# Nonlinearity of grey-level edge placement

## 1. Premises and conventions

A pattern edge is written on a pixel grid. Its position between grid lines is set by the dose of one border pixel.

- The edge is straight and parallel to $y$. The written dose depends on $x$ alone.
- Each pixel has width $p$ along $x$ and is filled uniformly with its dose.
- Dose is measured relative to a fully exposed pixel. It is $1$ for $x<0$, $g$ for $0<x<p$ (border pixel, $0\le g\le 1$), and $0$ for $x>p$.
- Doses add linearly. Blur is a normalised isotropic Gaussian with standard deviation $s$ per axis.
- The exposed region extends to $x\to-\infty$, so a single edge is treated.
- The edge is the position $x_e$ at which the blurred dose equals $1/2$, half of the dose deep inside the pattern.

Since the written dose is independent of $y$, the blur can be integrated along $y$ first. The two-dimensional Gaussian is a product of two normalised one-dimensional ones, and the $y$ factor integrates to 1. What remains is

$$G(x)=\frac{1}{s\sqrt{2\pi}}\,e^{-x^2/(2s^2)} .$$

**Claim.** With $p/s\to0$ as the expansion limit,

$$x_e = g\,p-\frac{g(1-g)(1-2g)\,p^3}{6s^2}+O\!\left(\frac{p^5}{s^4}\right),$$

and the largest departure from the linear law $x_e=gp$ is, to leading order,

$$\Delta_{\max}=\frac{p^3}{36\sqrt3\,s^2}.$$

## 2. Blurred dose

Convolution of the written dose with $G$ gives

$$D(x)=\int_{-\infty}^{0}G(x-x')\,dx'+g\int_0^pG(x-x')\,dx' .$$

Substitute $v=x'-x$ and use $G(-v)=G(v)$:

$$D(x)=\int_{-\infty}^{-x}G(v)\,dv+g\int_{-x}^{p-x}G(v)\,dv .$$

Define $A(u)=\int_0^uG(v)\,dv$. This function is odd, and half of the normalised Gaussian lies at $v<0$. Hence

$$\int_{-\infty}^{-x}G\,dv=\tfrac12-A(x),\qquad \int_{-x}^{p-x}G\,dv=A(p-x)+A(x).$$

Collecting terms,

$$D(x)=\tfrac12-(1-g)A(x)+g\,A(p-x).$$

## 3. One edge, inside the border pixel

The derivative is

$$D'(x)=-(1-g)G(x)-g\,G(p-x)<0 ,$$

because $G>0$ and the weights $1-g$ and $g$ are non-negative with sum 1. $D$ falls strictly from 1 to 0, so there is exactly one half-dose position.

At the two borders of the pixel,

$$D(0)=\tfrac12+gA(p)\ge\tfrac12,\qquad D(p)=\tfrac12-(1-g)A(p)\le\tfrac12 .$$

Therefore $0\le x_e\le p$. For $g=0$ the edge is at $0$, and for $g=1$ it is at $p$.

Setting $D(x_e)=1/2$ gives the edge condition

$$(1-g)\,A(x_e)=g\,A(p-x_e).$$

## 4. Scaled condition and its inverse

Introduce

$$X=\frac{x_e}{p},\qquad \varepsilon=\frac{p^2}{s^2},\qquad H(u)=\int_0^u e^{-\varepsilon t^2/2}\,dt .$$

With $v=pt$ in the definition of $A$,

$$A(pu)=\frac{p}{s\sqrt{2\pi}}\,H(u).$$

The prefactor cancels from the edge condition:

$$(1-g)\,H(X)=g\,H(1-X).$$

This is linear in $g$. Solving for $g$ gives the grey level that puts the edge at a chosen $X$:

$$g(X)=\frac{H(X)}{H(X)+H(1-X)} .$$

No expansion has been made. In terms of the error function, $H(u)=\sqrt{\pi/(2\varepsilon)}\;\mathrm{erf}\!\left(u\sqrt{\varepsilon/2}\right)$, so

$$g(X)=\frac{\mathrm{erf}\!\big(Xp/(\sqrt2 s)\big)}{\mathrm{erf}\!\big(Xp/(\sqrt2 s)\big)+\mathrm{erf}\!\big((1-X)p/(\sqrt2 s)\big)} .$$

**Symmetry.** Replacing $X$ by $1-X$ turns $g(X)$ into $1-g(X)$. The departure $X-g$ thus changes sign under $g\to1-g$. It vanishes at $g=1/2$, where $X=1/2$, and also at $g=0$ and $g=1$.

## 5. Expansion of the edge position

The exponential series, integrated term by term, gives

$$H(u)=u-\frac{\varepsilon u^3}{6}+\frac{\varepsilon^2u^5}{40}+O(\varepsilon^3).$$

Insert this in $(1-g)H(X)-gH(1-X)=0$. The linear terms combine to

$$(1-g)X-g(1-X)=X-g .$$

Moving the other terms to the right,

$$X=g+\frac{\varepsilon}{6}\,B_3(X)-\frac{\varepsilon^2}{40}\,B_5(X)+O(\varepsilon^3),$$

$$B_n(X)=(1-g)X^n-g(1-X)^n .$$

**Why a power series in $\varepsilon$ exists.** The function $(1-g)H(X)-gH(1-X)$ is smooth in $X$, $g$ and $\varepsilon$. At $\varepsilon=0$ its derivative with respect to $X$ is 1, which is not zero. The implicit function theorem then gives a smooth solution $X(g,\varepsilon)$ near $\varepsilon=0$. By Section 3 the solution is unique, so this is the edge. Since $g$ runs over the closed interval $[0,1]$, the remainders are uniform in $g$.

**Order 0.** $X=g$. The edge moves linearly with the grey level.

**Order 1.** Evaluate $B_3$ at $X=g$:

$$B_3(g)=(1-g)g^3-g(1-g)^3=g(1-g)\left[g^2-(1-g)^2\right].$$

The bracket is a difference of squares:

$$g^2-(1-g)^2=\big(g-(1-g)\big)\big(g+(1-g)\big)=2g-1 .$$

So $B_3(g)=-g(1-g)(1-2g)$, and

$$X=g-\frac{\varepsilon}{6}\,g(1-g)(1-2g)+O(\varepsilon^2).$$

Multiplication by $p$, with $\varepsilon=p^2/s^2$, gives the claimed edge position.

**Order 2.** This term gives the first correction to the claim. Write $w=g(1-g)$. Two contributions arise.

First, $B_3$ must be evaluated at the shifted position. Its derivative at $X=g$ is

$$B_3'(g)=3(1-g)g^2+3g(1-g)^2=3w .$$

The first-order shift is $-\varepsilon w(1-2g)/6$, so this contribution to $X$ is

$$\frac{\varepsilon}{6}\cdot3w\cdot\left(-\frac{\varepsilon w(1-2g)}{6}\right)=-\frac{\varepsilon^2w^2(1-2g)}{12}.$$

Second, $B_5$ is evaluated at $X=g$:

$$B_5(g)=w\left[g^4-(1-g)^4\right]=-w(1-2g)\left[g^2+(1-g)^2\right]=-w(1-2g)(1-2w).$$

With the prefactor $-\varepsilon^2/40$ it contributes $+\varepsilon^2w(1-2g)(1-2w)/40$. The sum is

$$\varepsilon^2w(1-2g)\left[\frac{1-2w}{40}-\frac{w}{12}\right]=\frac{\varepsilon^2w(1-2g)(3-16w)}{120}.$$

Hence

$$X=g-\frac{\varepsilon\,w(1-2g)}{6}+\frac{\varepsilon^2\,w(1-2g)(3-16w)}{120}+O(\varepsilon^3).$$

## 6. Worst departure

Let $f(g)=g(1-g)(1-2g)$ and $\tau=1-2g$. Then $g(1-g)=(1-\tau^2)/4$, and

$$f=\frac{\tau-\tau^3}{4},\qquad \frac{df}{d\tau}=\frac{1-3\tau^2}{4}.$$

The stationary points are $\tau=\pm1/\sqrt3$. At the ends $\tau=\pm1$ the function vanishes, so the stationary points give the largest magnitude:

$$|f|_{\max}=\frac14\cdot\frac1{\sqrt3}\cdot\frac23=\frac1{6\sqrt3}.$$

They correspond to the grey levels

$$g_\pm=\frac12\left(1\pm\frac1{\sqrt3}\right).$$

The leading-order departure has magnitude $p\,\varepsilon|f|/6$. Its maximum is

$$\Delta_{\max}=\frac{p\,\varepsilon}{6}\cdot\frac1{6\sqrt3}=\frac{p^3}{36\sqrt3\,s^2}.$$

At $g_-$ the edge lies short of $gp$. At $g_+$ it lies beyond $gp$ by the same amount.

**First correction to the maximum.** The second-order term moves the position of the maximum by $O(\varepsilon)$. Since $f$ is stationary there, this move changes $f$ by $O(\varepsilon^2)$. To second order in $\varepsilon$ the maximum can thus be evaluated at the unshifted $g_-$. There $\tau^2=1/3$, so $w=1/6$ and $3-16w=1/3$. This gives

$$\frac{\Delta_{\max}}{p}=\frac1{6\sqrt3}\left[\frac{\varepsilon}{6}-\frac{\varepsilon^2}{360}\right]+O(\varepsilon^3),$$

or

$$\Delta_{\max}=\frac{p^3}{36\sqrt3\,s^2}\left[1-\frac{p^2}{60s^2}+O\!\left(\frac{p^4}{s^4}\right)\right].$$

## 7. A bound for $s>p$

The inverse formula also bounds the departure without truncating a series. Define the mean

$$m(u)=\frac{H(u)}{u}=\int_0^1e^{-\varepsilon u^2t^2/2}\,dt ,$$

with $m(0)=1$. It decreases strictly with $u\ge0$. Inserting $H(u)=u\,m(u)$ in $g(X)$ and subtracting $X$,

$$g-X=\frac{X(1-X)\left[m(X)-m(1-X)\right]}{X\,m(X)+(1-X)\,m(1-X)} .$$

Take $0<X<1/2$; the other half follows by symmetry.

*Sign.* Here $X<1-X$, so $m(X)>m(1-X)$ and $g>X$. The edge lies short of the linear position for every $\varepsilon>0$.

*Numerator.* For $0\le a\le b$, $e^{-a}-e^{-b}\le b-a$. Therefore

$$m(X)-m(1-X)\le\frac{\varepsilon}{2}\left[(1-X)^2-X^2\right]\int_0^1t^2\,dt=\frac{\varepsilon(1-2X)}{6}.$$

*Denominator.* It is a weighted mean of two values of $m$, each at least $m(1)$. From $e^{-z}\ge1-z$,

$$m(1)\ge1-\frac{\varepsilon}{2}\int_0^1t^2\,dt=1-\frac{\varepsilon}{6}.$$

For $\varepsilon<6$ this lower bound is positive. With the maximum of $X(1-X)(1-2X)$ from Section 6,

$$|x_e-gp|\le\frac{p^3}{36\sqrt3\,s^2}\;\frac{1}{1-p^2/(6s^2)} .$$

If $s>p$, the last factor is below $6/5$. The departure then stays below $6/5$ of the leading-order maximum for every grey level.

## 8. Consequences

**Unequal grey steps.** Since $df/dg=1-6g(1-g)$,

$$\frac{dx_e}{dg}=p\left[1-\frac{\varepsilon}{6}\big(1-6g(1-g)\big)+O(\varepsilon^2)\right].$$

The slope is $p(1-\varepsilon/6)$ at $g=0$ and $g=1$, and $p(1+\varepsilon/12)$ at $g=1/2$, to this order. Equal dose steps move the edge less near the pixel borders than near the pixel centre.

The slopes also follow without expansion. Differentiating $g(X)$,

$$\frac{dg}{dX}=\frac{H'(X)H(1-X)+H(X)H'(1-X)}{\left[H(X)+H(1-X)\right]^2},$$

where a prime on $H$ means the derivative with respect to its argument. At $X=0$, $H(0)=0$ and $H'(0)=1$. At $X=1/2$, $H'(1/2)=e^{-\varepsilon/8}$. Inverting the derivatives,

$$\left.\frac{dx_e}{dg}\right|_{g=0}=p\,H(1),\qquad
\left.\frac{dx_e}{dg}\right|_{g=1/2}=2p\,H(\tfrac12)\,e^{\varepsilon/8}.$$

**Dose correction.** To place the edge at a target $X$, expand $g(X)$. The series of $H$ gives

$$H(X)+H(1-X)=1-\frac{\varepsilon}{6}\left[X^3+(1-X)^3\right]+O(\varepsilon^2),$$

with $X^3+(1-X)^3=1-3X(1-X)$. Division to first order yields

$$g=X+\frac{\varepsilon}{6}\left[X-3X^2(1-X)-X^3\right]+O(\varepsilon^2).$$

The bracket is $X-3X^2+2X^3=X(1-X)(1-2X)$. Hence

$$g=X+\frac{p^2}{6s^2}\,X(1-X)(1-2X)+O(\varepsilon^2).$$

This dose removes the cubic departure and leaves an edge error of order $p\,\varepsilon^2=p^5/s^4$.

**Blur convention.** If the Gaussian is written as $e^{-x^2/\beta^2}$, then $\beta^2=2s^2$. The departure term becomes $-g(1-g)(1-2g)p^3/(3\beta^2)$, and its maximum magnitude is $p^3/(18\sqrt3\,\beta^2)$.

## 9. Numerical illustration: EUV mask absorber pattern

An absorber edge is written with $p=$ 5 nm pixels and a Gaussian blur of standard deviation $s=$ 8 nm. The premises of Section 1 define the model. The expansion parameter is $\varepsilon=p^2/s^2=$ 0.3906.

**Worst case.** The leading-order formula gives

$\Delta_{\max}=p^3/(36\sqrt3\,s^2)=$ 0.03132 nm,

at the grey levels $g_-=$ 0.2113 and $g_+=$ 0.7887. Maximising $g(X)-X$ numerically with the error-function formula gives 0.03111 nm. The bound of Section 7 is 0.03350 nm.

**Individual grey levels.** The table lists the linear position $gp$ and the shortfall $gp-x_e$. The third column uses the cubic term, and the fourth uses the numerical root of the edge condition.

| $g$ | $gp$ (nm) | shortfall, cubic term (nm) | shortfall, root (nm) |
|---|---|---|---|
| 1/8 | 0.6250 | 0.0267 | 0.0260 |
| 1/4 | 1.2500 | 0.0305 | 0.0305 |
| 3/8 | 1.8750 | 0.0191 | 0.0194 |

For $g=5/8$, $3/4$ and $7/8$ the same magnitudes recur in reverse order with opposite sign, by the symmetry of Section 4.

The edge falls short of the linear position below $g=1/2$ and lies beyond it above, and the departure is larger for the narrower blur. The curves show $x_e-gp$ against $g$ at fixed $p=$ 5 nm, from the root of the edge condition and from the cubic term, for $s=$ 8 nm and for half that blur, $s=$ 4 nm. At the larger blur the two nearly coincide, while at the smaller one the cubic term visibly overstates the departure near the pixel borders.

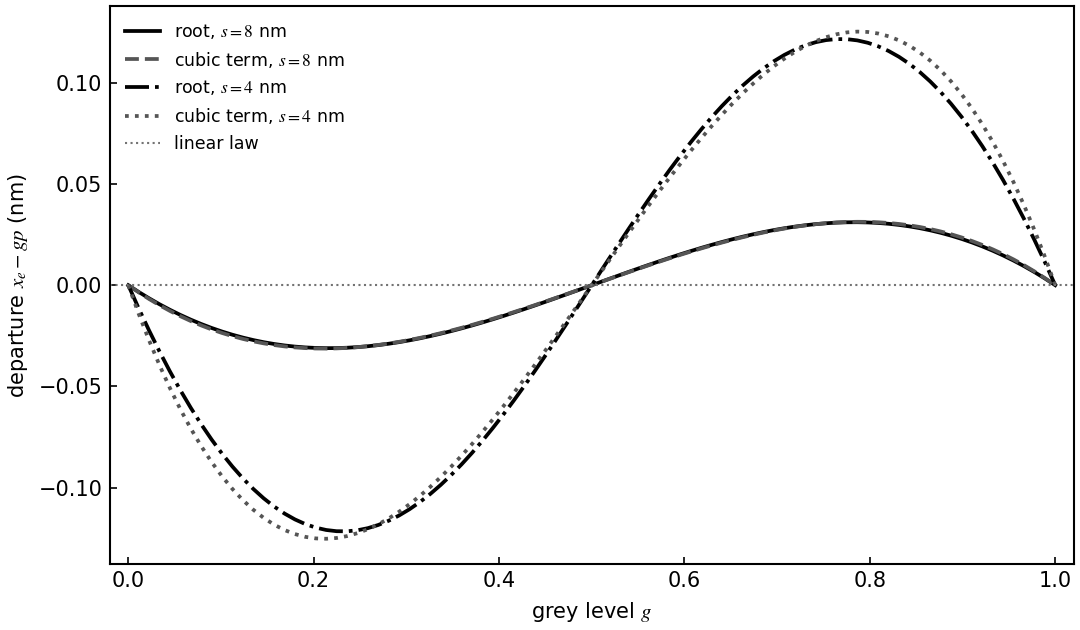

**Slope.** The unexpanded expressions give $dx_e/dg=$ 4.693 nm at $g=0$ and 5.166 nm at $g=1/2$. The linear law gives 5 nm at both.

**Correction.** Let the target be a quarter of a pixel, $x_e=$ 1.2500 nm. With $g=1/4$ the edge falls at 1.2195 nm. The first-order dose correction raises the grey level to 0.2561, and the edge then falls at 1.2503 nm.